\section*{Capacitance transient of a uniformly doped junction}

\subsection*{Premises and conventions}

I consider a planar Schottky contact of area $A$ on an n-type semiconductor and derive its capacitance as a function of time while electron traps in the depletion layer empty. The coordinate $x$ runs from the metal interface at $x=0$ into the semiconductor, and $W(t)$ is the width of the depletion layer. I use SI units, write $q>0$ for the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ for the static permittivity, and count a reverse bias $V_R$ as positive. With the built-in voltage $V_{bi}$, the total potential drop in the semiconductor is
\begin{equation}
V=V_{bi}+V_R>0 .
\label{eq:V}
\end{equation}
My premises are the following five.

\begin{enumerate}
\item[P1.] \emph{Junction.} The problem is one-dimensional, and the semiconductor is thicker than the depletion layer. It contains shallow donors of uniform density $N_d$, all ionised. The temperature and the barrier height are constant. There is no interfacial layer and no series resistance, so the whole drop $V$ lies across the depletion layer.

\item[P2.] \emph{Traps.} There is one species of trap, of uniform density $N_t$ with $0<N_t<N_d$. It is acceptor-like: neutral when empty and of charge $-q$ when it holds an electron. It exchanges electrons with the conduction band and with no other states. Its emission rate $e_n>0$ is independent of position, time and electric field.

\item[P3.] \emph{Abrupt edge.} For $0<x<W$ there are no free carriers. For $x>W$ the material is neutral and free of field, and the traps there are filled. The boundary between emitting traps and traps kept filled thus coincides with the depletion edge. The free electrons rearrange without delay, so electrostatics holds at each instant.

\item[P4.] \emph{Initial state.} At $t=0$ a filling pulse ends and the bias steps to $V_R$, where it stays. At that instant every trap in $0<x<W(0)$ is filled.

\item[P5.] \emph{Measurement.} The capacitance is the ratio of the charge response to a probe voltage, in the limit of vanishing amplitude. The probe is fast compared with emission, in the sense that the trap occupation inside the depletion layer does not respond to it.
\end{enumerate}

I abbreviate the density ratio as
\begin{equation}
r=\frac{N_t}{N_d},\qquad 0<r<1 .
\label{eq:r}
\end{equation}
By P3, neutrality beyond the edge fixes the free-electron density there at $n_0=N_d-N_t$, which is positive because $r<1$. This density does not change with time, so neither does the distance between the Fermi level and the conduction band in the neutral region. The energy $qV_{bi}$ is the barrier height minus that distance, and both terms are constant. Together with P4, this makes $V$ constant for all $t>0$.

\subsection*{Trap occupation and space charge}

Let $f(x,t)$ be the fraction of traps that hold an electron, $n$ the local density of free electrons and $c_n$ the capture coefficient. Empty traps capture at the rate $c_n n$ and filled traps emit at the rate $e_n$. By P2 there is no other process, so
\begin{equation}
\frac{\partial f}{\partial t}=c_n n\,(1-f)-e_n f .
\label{eq:rate}
\end{equation}
Inside the depletion layer $n=0$ by P3, and the capture term drops out:
\begin{equation}
\frac{\partial f}{\partial t}=-e_n f,\qquad 0<x<W(t).
\label{eq:emit}
\end{equation}
A trap starts from $f=1$ when it first finds itself inside the layer, whether at $t=0$ (P4) or by coming out of the neutral region later (P3). Equation \eqref{eq:emit} then keeps $0<f\le 1$ at all finite times.

The charge density in the layer is that of the ionised donors plus that of the filled traps,
\begin{equation}
\rho(x,t)=q\,[N_d-N_t f(x,t)] .
\label{eq:rho}
\end{equation}
Since $f\le 1$, it has a positive lower bound,
\begin{equation}
\rho(x,t)\ge q\,(N_d-N_t)>0 .
\label{eq:pos}
\end{equation}

To integrate \eqref{eq:emit} I need to know how long each point has been depleted. An edge that moved outward would uncover filled traps, which would start to emit later than the others and make $f$ depend on $x$. I therefore do the electrostatics for an arbitrary profile $\rho(x,t)$ first and use it to find the direction in which the edge moves.

\subsection*{The voltage as the first moment of the charge}

I take the electrostatic potential $\psi$ to be zero in the neutral region. The field vanishes there and is continuous at the edge, because the edge carries no sheet charge. The interface lies lower in potential by $V$. Poisson's equation and its boundary conditions are
\begin{equation}
\frac{\partial^2\psi}{\partial x^2}=-\frac{\rho}{\varepsilon},\qquad
\psi(W)=0,\qquad \psi'(W)=0,\qquad \psi(0)=-V ,
\label{eq:poisson}
\end{equation}
where a prime on $\psi$ denotes $\partial/\partial x$. I multiply the second derivative by $x$ and integrate by parts across the layer:
\begin{equation}
\int_0^W x\,\psi''\,dx=\bigl[x\,\psi'\bigr]_0^W-\bigl[\psi(W)-\psi(0)\bigr]=-V .
\label{eq:parts}
\end{equation}
The first bracket vanishes at the lower limit because $x=0$ and at the upper limit because $\psi'(W)=0$. Inserting $\psi''=-\rho/\varepsilon$ gives
\begin{equation}
V=\frac{1}{\varepsilon}\int_0^{W} x\,\rho(x,t)\,dx .
\label{eq:moment}
\end{equation}
By \eqref{eq:pos} the right-hand side grows strictly and without bound as $W$ increases, so a given $V$ determines one value of $W$. The total charge in the layer is
\begin{equation}
Q=A\int_0^{W}\rho(x,t)\,dx ,
\label{eq:Q}
\end{equation}
and the metal carries $-Q$, since there is no field beyond the edge.

\subsection*{The edge moves towards the metal}

Because $V$ is constant, the time derivative of \eqref{eq:moment} is zero. Leibniz's rule gives one term from the moving upper limit and one from the changing integrand:
\begin{equation}
0=W\rho_-\,\frac{dW}{dt}+\int_0^W x\,\frac{\partial\rho}{\partial t}\,dx .
\label{eq:leibniz}
\end{equation}
Here $\rho_-$ is the charge density just inside the edge. From \eqref{eq:rho} and \eqref{eq:emit} I have $\partial\rho/\partial t=qN_t e_n f$, so
\begin{equation}
\frac{dW}{dt}=-\frac{qN_t e_n}{W\rho_-}\int_0^W x\,f(x,t)\,dx<0 .
\label{eq:edge}
\end{equation}
The sign follows from $f>0$ and from $\rho_->0$, which is \eqref{eq:pos}. I have made no assumption about the shape of $f$ in this step.

The layer therefore shrinks monotonically. Any point that is inside it at time $t$ has been inside it during the whole interval from $0$ to $t$. At each such point \eqref{eq:emit} has held since $t=0$, with the same initial value $f=1$ and the same rate $e_n$. Integration gives
\begin{equation}
f(x,t)=e^{-e_n t},\qquad 0<x<W(t),
\label{eq:f}
\end{equation}
which is independent of $x$. The traps that the retreating edge leaves behind are filled again by P3. They then belong to the neutral region, where the net charge is zero, and contribute nothing to \eqref{eq:moment} or \eqref{eq:Q}.

The space charge thus stays uniform throughout the transient. I write it as $\rho=qN_{\mathrm{eff}}(t)$, with
\begin{equation}
N_{\mathrm{eff}}(t)=N_d-N_t e^{-e_n t}=N_d\left(1-r e^{-e_n t}\right).
\label{eq:Neff}
\end{equation}
The integral in \eqref{eq:moment} now gives $V=qN_{\mathrm{eff}}W^2/(2\varepsilon)$. Solving for the width,
\begin{equation}
W(t)=\frac{W_\infty}{\sqrt{1-r e^{-e_n t}}},\qquad
W_\infty=\sqrt{\frac{2\varepsilon V}{qN_d}} .
\label{eq:W}
\end{equation}
The subscript $\infty$ marks the limit $t\to\infty$, in which the traps in the layer are empty.

\subsection*{What the probe measures}

At a given instant I let the probe change the drop by $\delta V$. By P5 the charge density inside the layer stays as it is, so the response consists of a displacement $\delta W$ of the edge. Let $\rho_e$ be the space-charge density of the thin strip that is added or removed. To first order in $\delta W$, equations \eqref{eq:Q} and \eqref{eq:moment} give
\begin{equation}
\delta Q=A\rho_e\,\delta W,\qquad
\delta V=\frac{W\rho_e}{\varepsilon}\,\delta W .
\label{eq:probe}
\end{equation}
The value of $\rho_e$ depends on the direction of the displacement. An outward step uncovers filled traps, so that $\rho_e=q(N_d-N_t)$, whereas an inward step neutralises a strip with $\rho_e=qN_{\mathrm{eff}}(t)$. In both cases $\rho_e$ is positive and cancels from the ratio:
\begin{equation}
C=\frac{\delta Q}{\delta V}=\frac{\varepsilon A}{W}.
\label{eq:plate}
\end{equation}
The capacitance is therefore the same for both signs of the probe voltage, and the traps affect it through the width $W$.

\subsection*{The full transient}

Inserting \eqref{eq:W} into \eqref{eq:plate}, I obtain the main result,
\begin{equation}
\boxed{\,C(t)=C_\infty\left[1-\frac{N_t}{N_d}\,e^{-e_n t}\right]^{1/2}}
\label{eq:main}
\end{equation}
with the final capacitance
\begin{equation}
C_\infty=\frac{\varepsilon A}{W_\infty}=A\sqrt{\frac{q\varepsilon N_d}{2V}} .
\label{eq:Cinf}
\end{equation}
No expansion in $N_t/N_d$ has been made. Under P1--P5, equation \eqref{eq:main} holds for every $t\ge0$ and every $N_t<N_d$. This inequality keeps the bracket positive at $t=0$, where it is smallest.

The transient starts at $C(0)=C_\infty\sqrt{1-r}$, below its final value. Its slope is
\begin{equation}
\frac{dC}{dt}=\frac{C_\infty\,e_n\,r e^{-e_n t}}{2\sqrt{1-r e^{-e_n t}}}>0 ,
\label{eq:slope}
\end{equation}
so the capacitance rises monotonically. The sign traces back to \eqref{eq:rho}: each emitted electron removes a negative charge from the layer, the net positive density grows, and a thinner layer supports the same voltage. The area, the permittivity and the bias enter through $C_\infty$ and cancel from the ratio $C/C_\infty$.

Squaring \eqref{eq:main} isolates a single exponential,
\begin{equation}
u(t)\equiv 1-\frac{C(t)^2}{C_\infty^2}=r\,e^{-e_n t}.
\label{eq:u}
\end{equation}
A plot of $\ln u$ against $t$ is thus a straight line of slope $-e_n$ and intercept $\ln r$. In terms of the initial value and of two samples at times $t_1<t_2$,
\begin{equation}
\frac{N_t}{N_d}=1-\frac{C(0)^2}{C_\infty^2},\qquad
e_n=\frac{1}{t_2-t_1}\,\ln\frac{u(t_1)}{u(t_2)} .
\label{eq:invert}
\end{equation}

\subsection*{The small-signal limit and its error}

I define the capacitance change as $\Delta C(t)=C(t)-C_\infty$, which is negative, and its relative magnitude as
\begin{equation}
s(t)=-\frac{\Delta C(t)}{C_\infty}=1-\sqrt{1-u(t)} .
\label{eq:s}
\end{equation}
Since $0<u\le r<1$, the binomial series of the square root converges at every $t\ge0$:
\begin{equation}
s=\sum_{k=1}^{\infty}\binom{2k}{k}\frac{u^k}{(2k-1)\,4^k}
=\frac{r}{2}\,e^{-e_n t}+\frac{r^2}{8}\,e^{-2e_n t}+\frac{r^3}{16}\,e^{-3e_n t}+\cdots
\label{eq:series}
\end{equation}
One trap species with one emission rate thus produces a sum of exponentials with rates $e_n$, $2e_n$, $3e_n$ and so on, all with positive weights. The term with rate $ke_n$ is of order $r^k$. For $N_t\ll N_d$ I keep the first term and obtain the small-signal transient,
\begin{equation}
\boxed{\,\frac{\Delta C(t)}{C_\infty}\simeq-\frac{N_t}{2N_d}\,e^{-e_n t}}
\label{eq:small}
\end{equation}
The factor $1/2$ is the exponent in $C\propto N_{\mathrm{eff}}^{1/2}$. I denote the magnitude of the right-hand side by $s_{\mathrm{lin}}=u/2$, and the corresponding capacitance change by $\Delta C_{\mathrm{lin}}=-C_\infty s_{\mathrm{lin}}$.

The error of \eqref{eq:small} can be found in closed form. From \eqref{eq:s} I have $(1-s)^2=1-u$, that is,
\begin{equation}
u=s\,(2-s).
\label{eq:us}
\end{equation}
Hence $s_{\mathrm{lin}}=s-s^2/2$, and the fraction by which the small-signal form falls short of the full change is
\begin{equation}
\eta(t)\equiv\frac{s-s_{\mathrm{lin}}}{s}=\frac{s(t)}{2}.
\label{eq:eta}
\end{equation}
By \eqref{eq:slope}, $s$ decreases with time, so the shortfall is largest at $t=0$, where $s$ equals $s_0=1-\sqrt{1-r}$.

This turns the condition $N_t\ll N_d$ into a quantitative one. Suppose I require $\eta\le\eta_{\max}$ throughout the transient, for some tolerance $\eta_{\max}<1/2$. The requirement is $s_0\le2\eta_{\max}$, or $\sqrt{1-r}\ge1-2\eta_{\max}$. Both sides are positive, so squaring gives the equivalent condition
\begin{equation}
\frac{N_t}{N_d}\le4\,\eta_{\max}\,(1-\eta_{\max}).
\label{eq:tol}
\end{equation}

Next I apply \eqref{eq:small} in reverse to a transient that obeys \eqref{eq:main}. The initial amplitude is then read as a density ratio $r_{\mathrm{lin}}=2s_0$, whereas \eqref{eq:us} gives the true ratio as $r=s_0(2-s_0)$. Their quotient is
\begin{equation}
\frac{r_{\mathrm{lin}}}{r}=\frac{1}{1-s_0/2}=\frac{2}{1+\sqrt{1-r}}>1 ,
\label{eq:rlin}
\end{equation}
so the small-signal reading overestimates the trap density.

To find the effect on the rate, I define the apparent rate as the logarithmic decay rate of the capacitance change, $e_{\mathrm{app}}=-d\ln s/dt$. For a single exponential it would equal $e_n$. Differentiating \eqref{eq:us} and using $du/dt=-e_n u$ gives
\begin{equation}
2(1-s)\,\frac{ds}{dt}=-e_n\,s\,(2-s).
\label{eq:ode}
\end{equation}
I divide by $-2s(1-s)$ and use $1-s=C/C_\infty$:
\begin{equation}
e_{\mathrm{app}}(t)=e_n\,\frac{2-s}{2(1-s)}=\frac{e_n}{2}\left[1+\frac{C_\infty}{C(t)}\right].
\label{eq:eapp}
\end{equation}
Since $C<C_\infty$, the apparent rate exceeds $e_n$ at every finite time. It is largest at $t=0$ and falls towards $e_n$ as $C$ approaches $C_\infty$. A rate computed from two samples of $\Delta C$ is the time average of \eqref{eq:eapp} between them, so it too exceeds $e_n$.

\subsection*{Consequence for a rate window}

I define the two-gate signal of deep-level transient spectroscopy as the normalised difference of the capacitance at two fixed times $0<t_1<t_2$, with the sign chosen to make it positive. With $z=e_n t_1$ and $\beta=t_2/t_1>1$, equation \eqref{eq:main} gives
\begin{equation}
S(z)=\frac{C(t_2)-C(t_1)}{C_\infty}=\sqrt{1-re^{-\beta z}}-\sqrt{1-re^{-z}} .
\label{eq:S}
\end{equation}
I regard $S$ as a function of $e_n$, which varies from one transient to the next while $r$, $t_1$ and $t_2$ stay fixed.

In the small-signal limit the signal is $S_{\mathrm{lin}}=(r/2)(e^{-z}-e^{-\beta z})$. It is positive for $z>0$ and vanishes both at $z=0$ and as $z\to\infty$. Its derivative is zero where $\beta e^{-\beta z}=e^{-z}$, which places the maximum at
\begin{equation}
z_0=\frac{\ln\beta}{\beta-1},\qquad
e_0=\frac{z_0}{t_1}=\frac{\ln(t_2/t_1)}{t_2-t_1}.
\label{eq:z0}
\end{equation}
I call $e_0$ the nominal rate of the window.

For the full signal I differentiate \eqref{eq:S} and factor out the term that comes from the first gate:
\begin{equation}
\frac{dS}{dz}=\frac{r e^{-z}}{2\sqrt{1-re^{-z}}}\left[\beta\,e^{-G(z)}-1\right],
\label{eq:dS}
\end{equation}
where
\begin{equation}
G(z)=(\beta-1)\,z+\frac12\ln\frac{1-re^{-\beta z}}{1-re^{-z}} .
\label{eq:G}
\end{equation}
The prefactor in \eqref{eq:dS} is positive, so a stationary point $z_p$ satisfies
\begin{equation}
G(z_p)=\ln\beta .
\label{eq:peak}
\end{equation}
To show that there is just one such point, I differentiate \eqref{eq:G} and write the result as
\begin{equation}
z\,\frac{dG}{dz}=H(\beta z)-H(z),\qquad
H(z)=\frac{z}{2}+\frac{z}{2\,(1-re^{-z})} .
\label{eq:H}
\end{equation}
The auxiliary function has the derivative
\begin{equation}
\frac{dH}{dz}=\frac12+\frac{1-r\,(1+z)\,e^{-z}}{2\,(1-re^{-z})^2},
\label{eq:dH}
\end{equation}
which is positive because $(1+z)e^{-z}\le1$ and $r<1$. Thus $H(\beta z)>H(z)$ for $z>0$, and $G$ increases strictly from $G(0)=0$ to infinity. Equation \eqref{eq:peak} therefore has a single root. There $dS/dz$ changes from positive to negative, so the root is the maximum of $S$.

The logarithm in \eqref{eq:G} is positive for $z>0$, since $e^{-\beta z}<e^{-z}$. It follows that $G(z_0)>(\beta-1)z_0=\ln\beta$, and because $G$ increases,
\begin{equation}
z_p<z_0 .
\label{eq:order}
\end{equation}
The emission rate at the peak, $e_p=z_p/t_1$, is lower than the nominal rate of the window.

To first order in $r$, the logarithmic term of \eqref{eq:G} is $(r/2)(e^{-z}-e^{-\beta z})$, and I may evaluate it at $z_0$. There $e^{-\beta z_0}=e^{-z_0}/\beta$, so the term equals $r(\beta-1)e^{-z_0}/(2\beta)$. Inserting this into \eqref{eq:peak} and dividing by $\beta-1$ gives
\begin{equation}
z_p=z_0-\frac{r\,e^{-z_0}}{2\beta}+O(r^2).
\label{eq:shift}
\end{equation}
The shift disappears if I form the signal from the squared capacitance. By \eqref{eq:u},
\begin{equation}
\frac{C(t_2)^2-C(t_1)^2}{C_\infty^2}=r\left(e^{-z}-e^{-\beta z}\right),
\label{eq:Ssq}
\end{equation}
which equals $2S_{\mathrm{lin}}$ and has its maximum at $z_0$ for every $r<1$.

\subsection*{Numerical illustration: a gold-diffused silicon diode}

I take a gold-diffused n-type silicon Schottky diode with $N_t/N_d=0.3$, held at $300$~K under a reverse bias $V_R=5$~V. For silicon I use the compiled static dielectric constant $\varepsilon_r=11.7$ (Ioffe Institute). I assume that the diode obeys P1--P5, with the gold represented by a single acceptor-like electron trap. The following parameters are also assumed: a donor density $N_d=10^{15}\ \mathrm{cm^{-3}}$, an area $A=1\ \mathrm{mm^2}$, a built-in voltage $V_{bi}=0.6$~V and an emission rate $e_n=100\ \mathrm{s^{-1}}$. The results below are those of this model diode.

The trap density is $N_t=3.0 \times 10^{14}\ \mathrm{cm^{-3}}$ and the total drop is $V=5.6$~V. Equations \eqref{eq:W} and \eqref{eq:Cinf} give the final state,
\begin{equation}
W_\infty=2.691\ \mu\mathrm{m},\qquad C_\infty=38.50\ \mathrm{pF}.
\end{equation}
At $t=0$ the filled traps compensate part of the donor charge, and
\begin{equation}
W(0)=3.216\ \mu\mathrm{m},\qquad C(0)=32.21\ \mathrm{pF}.
\end{equation}
The table follows the transient. I compute $C$ and $\Delta C$ from \eqref{eq:main}, $\Delta C_{\mathrm{lin}}$ from \eqref{eq:small}, the shortfall $\eta$ from \eqref{eq:eta} and the apparent rate from \eqref{eq:eapp}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (ms) & $C$ (pF) & $\Delta C$ (pF) & $\Delta C_{\mathrm{lin}}$ (pF) & $\eta$ (\%) & $e_{\mathrm{app}}/e_n$\\
\hline
$0$ & $32.21$ & $-6.288$ & $-5.774$ & $8.17$ & $1.098$\\
$5$ & $34.82$ & $-3.678$ & $-3.502$ & $4.78$ & $1.053$\\
$10$ & $36.31$ & $-2.186$ & $-2.124$ & $2.84$ & $1.030$\\
$20$ & $37.71$ & $-0.790$ & $-0.781$ & $1.03$ & $1.010$\\
$30$ & $38.21$ & $-0.289$ & $-0.287$ & $0.37$ & $1.004$\\
\hline
\end{tabular}
\end{center}

The initial relative change is $\Delta C(0)/C_\infty=-0.163$, against $-0.150$ from the small-signal form. To keep the shortfall within $1$\,\% throughout the transient, \eqref{eq:tol} requires $N_t/N_d\le0.0396$, a condition this diode does not meet. Reading its initial amplitude with the small-signal formula gives $r_{\mathrm{lin}}=0.327$, which by \eqref{eq:rlin} overestimates the trap density by $8.9$\,\%. The first of equations \eqref{eq:invert} returns $0.300$.

I now place the gates at $t_1=5$~ms and $t_2=10$~ms. Treating the two samples of $\Delta C$ as points on a single exponential gives a rate of $104.0\ \mathrm{s^{-1}}$. The second of equations \eqref{eq:invert}, applied to the same samples, returns the assumed $100.0\ \mathrm{s^{-1}}$.

For these gates the nominal rate \eqref{eq:z0} is $e_0=138.6\ \mathrm{s^{-1}}$, corresponding to $z_0=0.6931$. The first-order formula \eqref{eq:shift} puts the peak at $0.6556$, and the numerical root of \eqref{eq:peak} is $z_p=0.6506$. When the emission rate is swept, the signal $S$ therefore reaches its maximum of $0.0399$ at $e_p=130.1\ \mathrm{s^{-1}}$, which is $6.1$\,\% below the nominal rate, while the squared-capacitance signal \eqref{eq:Ssq} peaks at $e_0$ itself.

The plot below shows the full signal $S$ of \eqref{eq:S} and its small-signal limit $S_{\mathrm{lin}}$ against the emission rate, with $N_t/N_d=0.3$ and the gates held at $t_1=5$~ms and $t_2=10$~ms. The full signal lies above $S_{\mathrm{lin}}$ and has its maximum at $e_p=130.1\ \mathrm{s^{-1}}$. The curve $S_{\mathrm{lin}}$, which is also half the squared-capacitance signal, peaks at the higher rate $e_0=138.6\ \mathrm{s^{-1}}$.

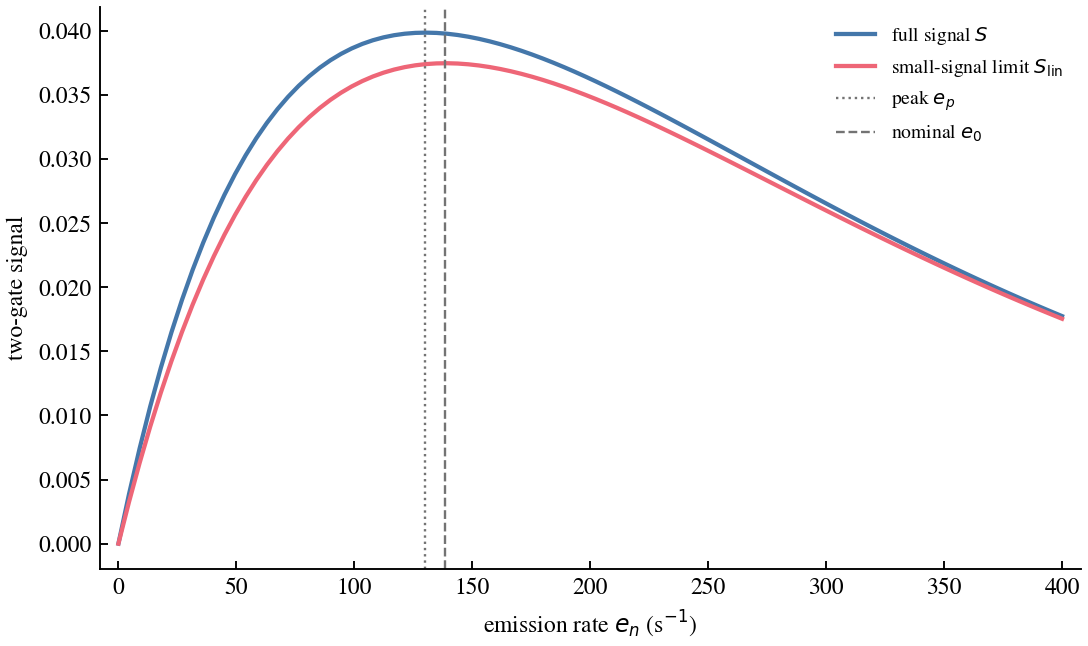

